# Transient occupation and current of a resonant level in the wide-band limit

**Problem.** A single electronic level is connected at $t=0$ to two leads. Find its occupation and the current in each lead for $t>0$. Determine the frequencies and decay rates of the transient, and evaluate the results for a model semiconductor channel.

## 1. Premises and conventions

We set $\hbar=1$ except where it is written, and put $\theta=k_BT$. The elementary charge is $e>0$.

**Hamiltonian.** Non-interacting fermions of one spin direction occupy a level of energy $\varepsilon$ and the states $k$ of two leads $a=L,R$. For $t>0$,

$$H=\varepsilon\,d^\dagger d+\sum_{ak}\varepsilon_{ak}\,c_{ak}^\dagger c_{ak}+\sum_{ak}\left(V_{ak}\,c_{ak}^\dagger d+V_{ak}^*\,d^\dagger c_{ak}\right).$$

The couplings $V_{ak}$ vanish for $t<0$. All energies are constant in time.

**Initial state.** At $t=0$ the level and the leads are uncorrelated. The level has occupation $n_0$, and each lead is in equilibrium at temperature $T$ and chemical potential $\mu_a$:

$$\langle d^\dagger d\rangle=n_0,\qquad \langle c_{ak}^\dagger d\rangle=0,\qquad \langle c_{ak}^\dagger c_{bk'}\rangle=\delta_{ab}\delta_{kk'}f_a(\varepsilon_{ak}),$$

with $f_a(\omega)=1/[e^{(\omega-\mu_a)/\theta}+1]$. The detunings are $\Delta_a=\mu_a-\varepsilon$.

**Wide-band limit.** The coupling function is

$$\Gamma_a(\omega)=2\pi\sum_k|V_{ak}|^2\delta(\omega-\varepsilon_{ak})=\frac{\Gamma_aW^2}{\omega^2+W^2},$$

and $W\to\infty$ is taken at fixed $t>0$. It then becomes the constant $\Gamma_a>0$. The total width is $\Gamma=\Gamma_L+\Gamma_R$. Frequency integrals run over the real axis and are read as improper integrals.

**Sign of the current.** With $N_a=\sum_kc_{ak}^\dagger c_{ak}$, the particle current from lead $a$ into the level is $J_a=-d\langle N_a\rangle/dt$. We define $I_a=eJ_a$. A positive $I_a$ means that electrons leave lead $a$, so that conventional current enters it.

## 2. Elimination of the leads

The Heisenberg equations are

$$i\dot c_{ak}=\varepsilon_{ak}c_{ak}+V_{ak}d,\qquad i\dot d=\varepsilon d+\sum_aB_a,\qquad B_a=\sum_kV_{ak}^*c_{ak}.\tag{1}$$

The first is linear and integrates to

$$c_{ak}(t)=e^{-i\varepsilon_{ak}t}c_{ak}(0)-iV_{ak}\int_0^tds\,e^{-i\varepsilon_{ak}(t-s)}d(s).$$

Multiplying by $V_{ak}^*$ and summing over $k$ gives

$$B_a(t)=\xi_a(t)-i\int_0^tds\,M_a(t-s)\,d(s),\qquad \xi_a(t)=\sum_kV_{ak}^*e^{-i\varepsilon_{ak}t}c_{ak}(0),$$

with the memory kernel

$$M_a(\tau)=\int\frac{d\omega}{2\pi}\,\Gamma_a(\omega)e^{-i\omega\tau}=\frac{\Gamma_aW}{2}e^{-W|\tau|}.$$

As $W\to\infty$ the kernel concentrates at $\tau=0$. The integral over $s$ covers the side $\tau>0$, whose area is $\Gamma_a/2$. Therefore

$$B_a(t)=\xi_a(t)-\frac{i\Gamma_a}{2}\,d(t).\tag{2}$$

Inserting (2) in (1) leaves an equation that is local in time:

$$(i\partial_t-z)\,d(t)=\sum_a\xi_a(t),\qquad z=\varepsilon-\frac{i\Gamma}{2}.\tag{3}$$

The retarded self-energy is thus the constant $-i\Gamma/2$.

## 3. Green's functions

The retarded function solves $(i\partial_t-z)G^R(t,s)=\delta(t-s)$ and vanishes for $t<s$. For $t>s$,

$$G^R(t,s)=-i\,e^{-iz(t-s)},\qquad G^A(s,t)=G^R(t,s)^*.$$

The solution of (3) with the given initial operator is

$$d(t)=iG^R(t,0)\,d(0)+\sum_a\int_0^tds\,G^R(t,s)\,\xi_a(s).\tag{4}$$

The operators $\xi_a$ contain initial lead operators alone. By the premise on the initial state they are uncorrelated with $d(0)$ and between different leads. Their correlation within one lead defines the lesser self-energy:

$$\Sigma_a^<(s,s')=i\langle\xi_a^\dagger(s')\xi_a(s)\rangle=i\Gamma_a\int\frac{d\omega}{2\pi}\,f_a(\omega)\,e^{-i\omega(s-s')}.\tag{5}$$

Insert (4) in $G^<(t,t')=i\langle d^\dagger(t')d(t)\rangle$. The cross terms vanish, and the Keldysh equation with its initial-value term remains:

$$G^<(t,t')=in_0\,G^R(t,0)G^A(0,t')+\sum_a\int_0^tds\int_0^{t'}ds'\,G^R(t,s)\,\Sigma_a^<(s,s')\,G^A(s',t').\tag{6}$$

## 4. Occupation

With (5), the two time integrals in (6) factorise at each frequency. Substituting $u=t-s$ in the first gives

$$\int_0^tds\,G^R(t,s)\,e^{-i\omega s}=e^{-i\omega t}A(\omega,t),$$

$$A(\omega,t)=-i\int_0^tdu\,e^{i(\omega-z)u}=\frac{1-e^{i(\omega-\varepsilon+i\Gamma/2)t}}{\omega-\varepsilon+i\Gamma/2}.\tag{7}$$

At $t'=t$ the second integral is the complex conjugate of the first. Since $n(t)=-iG^<(t,t)$ and $|G^R(t,0)|^2=e^{-\Gamma t}$,

$$\boxed{\,n(t)=n_0e^{-\Gamma t}+\sum_a\Gamma_a\int\frac{d\omega}{2\pi}\,f_a(\omega)\,|A(\omega,t)|^2\,}\tag{8}$$

## 5. Current

In $d\langle N_a\rangle/dt=2\,\mathrm{Re}\sum_k\langle c_{ak}^\dagger\dot c_{ak}\rangle$ the term with $\varepsilon_{ak}$ from (1) is imaginary and drops out. This leaves

$$J_a=-2\,\mathrm{Im}\langle B_a^\dagger d\rangle=-\Gamma_an-2\,\mathrm{Im}\langle\xi_a^\dagger(t)d(t)\rangle,$$

where the second form uses the adjoint of (2). Equations (4), (5) and (7) give

$$\langle\xi_a^\dagger(t)d(t)\rangle=-i\int_0^tds\,G^R(t,s)\,\Sigma_a^<(s,t)=\Gamma_a\int\frac{d\omega}{2\pi}\,f_aA.$$

With $\hbar$ restored, so that $\omega$ is an energy and $t$ in (7) and (8) becomes $t/\hbar$,

$$\boxed{\,I_a(t)=-\frac{e\Gamma_a}{\hbar}\left[n(t)+\int\frac{d\omega}{\pi}\,f_a(\omega)\,\mathrm{Im}\,A(\omega,t)\right]}\tag{9}$$

It is convenient to write this as

$$J_a=\Gamma_a(K_a-n),\qquad K_a(t)=-\int\frac{d\omega}{\pi}\,f_a\,\mathrm{Im}\,A.\tag{10}$$

**Charge conservation.** From (7), $\partial_tA=-i+i(\omega-z)A$. Hence

$$\partial_t|A|^2=-\Gamma|A|^2-2\,\mathrm{Im}\,A.$$

Differentiating (8) with this identity gives the continuity equation

$$\dot n=-\Gamma n+\sum_a\Gamma_aK_a=J_L+J_R.\tag{11}$$

## 6. Reduction to time integrals

The integral form of (7) gives

$$-\mathrm{Im}\,A=\int_0^tds\,e^{-\Gamma s/2}\cos[(\omega-\varepsilon)s].$$

Take first a lead that is filled from $\varepsilon-\Lambda$ up to a sharp edge $x$. Its contribution to $K_a$ is

$$\frac1\pi\int_0^tds\,e^{-\Gamma s/2}\,\frac{\sin\Lambda s+\sin[(x-\varepsilon)s]}{s}.$$

For $t>0$ and $\Lambda\to\infty$ the first term tends to $1/2$ by Dirichlet's integral.

The Fermi function is a superposition of sharp edges with the normalised weight $-f_a'(x)$, whose Fourier transform is

$$\int dx\,[-f_a'(x)]\,e^{ixs}=e^{i\mu_as}\,\frac{\pi\theta s}{\sinh\pi\theta s}.$$

Averaging over $x$ therefore yields

$$K_a(t)=\frac12+\int_0^tds\,g_a(s),\qquad g_a(s)=\theta\,e^{-\Gamma s/2}\,\frac{\sin\Delta_as}{\sinh\pi\theta s}.\tag{12}$$

Now solve (11) with the integrating factor $e^{\Gamma t}$, insert (12), and exchange the order of the two time integrals:

$$n(t)=\frac12+\left(n_0-\frac12\right)e^{-\Gamma t}+\sum_a\frac{\Gamma_a}{\Gamma}\int_0^tds\,g_a(s)\left[1-e^{-\Gamma(t-s)}\right].\tag{13}$$

**Short times.** Equations (12) and (13) give $J_a(0^+)=\Gamma_a(\tfrac12-n_0)$. At finite $W$ the initial current is zero, because $\langle c_{ak}^\dagger d\rangle=0$. For $n_0\ne\tfrac12$ the limits $W\to\infty$ and $t\to0$ thus do not commute, and the wide-band current starts with a jump.

**Long times.** Here $A\to1/(\omega-z)$, and (11) gives $n^\infty=\sum_a\Gamma_aK_a^\infty/\Gamma$. Equation (10) becomes the Landauer formula:

$$J_L^\infty=-J_R^\infty=\frac{\Gamma_L\Gamma_R}{\Gamma}\left(K_L^\infty-K_R^\infty\right)=\int\frac{d\omega}{2\pi}\,\frac{\Gamma_L\Gamma_R\,(f_L-f_R)}{(\omega-\varepsilon)^2+\Gamma^2/4}.\tag{14}$$

## 7. Ringing and its decay

Let $T>0$ and $\Delta_a\neq0$. The expansion $1/\sinh y=2\sum_{m\ge0}e^{-(2m+1)y}$, valid for $y>0$, turns (12) into

$$g_a(s)=2\theta\sum_{m\ge0}\mathrm{Im}\,e^{-\lambda_{am}s},\qquad \lambda_{am}=\gamma_m-i\Delta_a,\qquad \gamma_m=\frac\Gamma2+(2m+1)\pi\theta.$$

Integration from $t$ to infinity gives

$$K_a(t)-K_a^\infty=-2\theta\sum_m\mathrm{Im}\,\frac{e^{-\lambda_{am}t}}{\lambda_{am}}.$$

In (11), a driving term $e^{-\lambda t}$ produces the response $e^{-\lambda t}/(\Gamma-\lambda)$. Adding the homogeneous solution,

$$n(t)-n^\infty=Ce^{-\Gamma t}-2\theta\sum_{b,m}\Gamma_b\,\mathrm{Im}\,\frac{e^{-\lambda_{bm}t}}{\lambda_{bm}(\Gamma-\lambda_{bm})},$$

where the real constant $C$ is fixed by $n(0)=n_0$. Substitution in (10) gives

$$J_a(t)-J_a^\infty=-\Gamma_aCe^{-\Gamma t}-2\theta\,\Gamma_a\sum_{b,m}\mathrm{Im}\left[\left(\delta_{ab}-\frac{\Gamma_b}{\Gamma-\lambda_{bm}}\right)\frac{e^{-\lambda_{bm}t}}{\lambda_{bm}}\right].\tag{15}$$

Three consequences follow.

1. **Frequencies.** The current in lead $a$ rings at the angular frequency $|\mu_a-\varepsilon|/\hbar$. Through $n(t)$ it also contains the frequency $|\mu_b-\varepsilon|/\hbar$ of the other lead. The factor in round brackets for that term has modulus at most $\Gamma_b/|\Delta_b|$, since $|\Gamma-\lambda_{bm}|\ge|\Delta_b|$.

2. **Decay at finite temperature.** The slowest oscillating terms have $m=0$ and decay at the rate $(\Gamma/2+\pi k_BT)/\hbar$. They outlast the non-oscillating term $e^{-\Gamma t/\hbar}$ if $\pi k_BT<\Gamma/2$.

3. **Decay at zero temperature.** The $\gamma_m$ are spaced by $2\pi\theta$, so $2\theta\sum_m\to\pi^{-1}\int_{\Gamma/2}^\infty d\gamma$ as $T\to0$. One integration by parts shows that the lower limit dominates at large $t$. The ringing then has an envelope proportional to $e^{-\Gamma t/2\hbar}/t$, with exponential rate $\Gamma/2\hbar$.

## 8. Numerical illustration

Consider a model semiconductor channel with one spin-resolved quantum-dot level between a source $L$ and a drain $R$. Gates open both tunnel barriers at $t=0$ without shifting the level. All parameters are assumed, and the results are those of this model:

- couplings $\Gamma_L=$ 0.06 meV and $\Gamma_R=$ 0.04 meV;
- detunings $\Delta_L=$ 0.5 meV and $\Delta_R=$ −0.3 meV;
- temperature $T=$ 0.1 K and initial occupation $n_0=$ 0.

The ringing periods $2\pi\hbar/|\Delta_a|$ are 8.27 ps for the source and 13.8 ps for the drain. The non-oscillating term decays in the time $\hbar/\Gamma=$ 6.58 ps.

The thermal energy $\pi k_BT=$ 0.0271 meV is below $\Gamma/2=$ 0.0500 meV, so the ringing outlasts that term. Its decay time is $\hbar/(\Gamma/2+\pi k_BT)=$ 8.54 ps, compared with $2\hbar/\Gamma=$ 13.2 ps at zero temperature.

By (12), $K_L$ has its extrema at $t_j=j\pi\hbar/\Delta_L$ with $j=1,2,\dots$ Equations (10) and (12) to (14) give the following values at the first four of these times and in the two limits.

| $t$ (ps) | $K_L$ | $n$ | $I_L$ (nA) | $I_R$ (nA) |
|---|---|---|---|---|
| $0^+$ | 1/2 | 0 | 7.30 | 4.87 |
| 4.14 | 1.030 | 0.290 | 10.8 | −2.14 |
| 8.27 | 0.944 | 0.432 | 7.48 | −4.06 |
| 12.4 | 0.980 | 0.509 | 6.88 | −4.33 |
| 16.5 | 0.962 | 0.555 | 5.94 | −4.83 |
| $\infty$ | 0.968 | 0.602 | 5.35 | −5.35 |

Just after contact, electrons enter the empty level from both leads. By $t_1$ the drain current has reversed, and the source current is 2.02 times its stationary value. The function $K_L$ alternates about its limit, which superposes the ringing on the relaxation of $I_L$. Among the $m=0$ terms of (15) for $I_L$, the amplitude at the drain frequency is 0.22 times that at the source frequency.

A single large overshoot of the source current, peaking shortly before $t_1$, dominates the plot of $I_L(t)$ and $I_R(t)$ from (10), (12) and (13), drawn for the parameters above with $T=$ 0.1 K and an initially empty level. The later ringing is strongly damped and appears as shoulders on the relaxation. Both currents start from positive values at $t=0^+$ and approach the opposite Landauer values $\pm$5.35 nA.

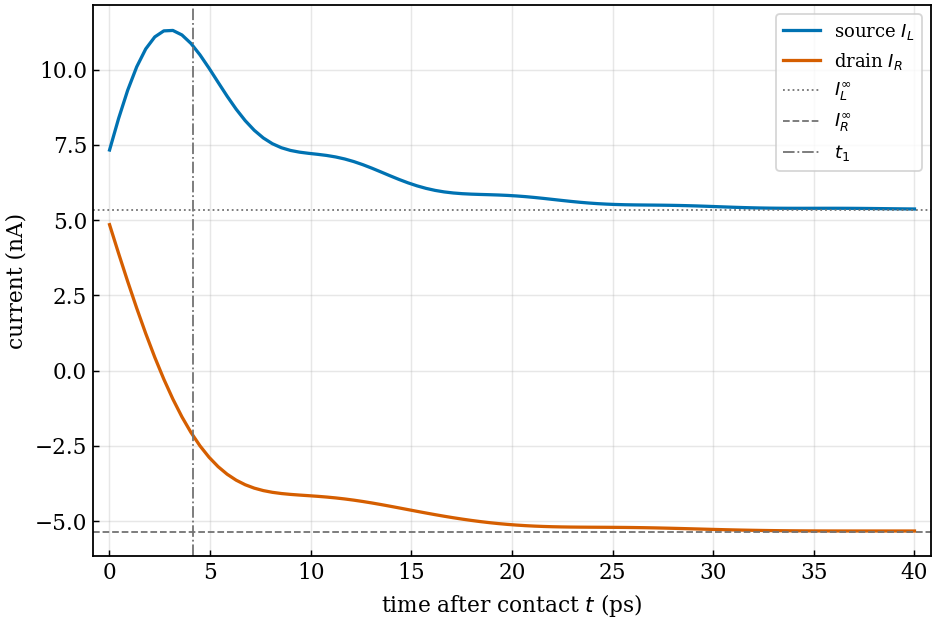

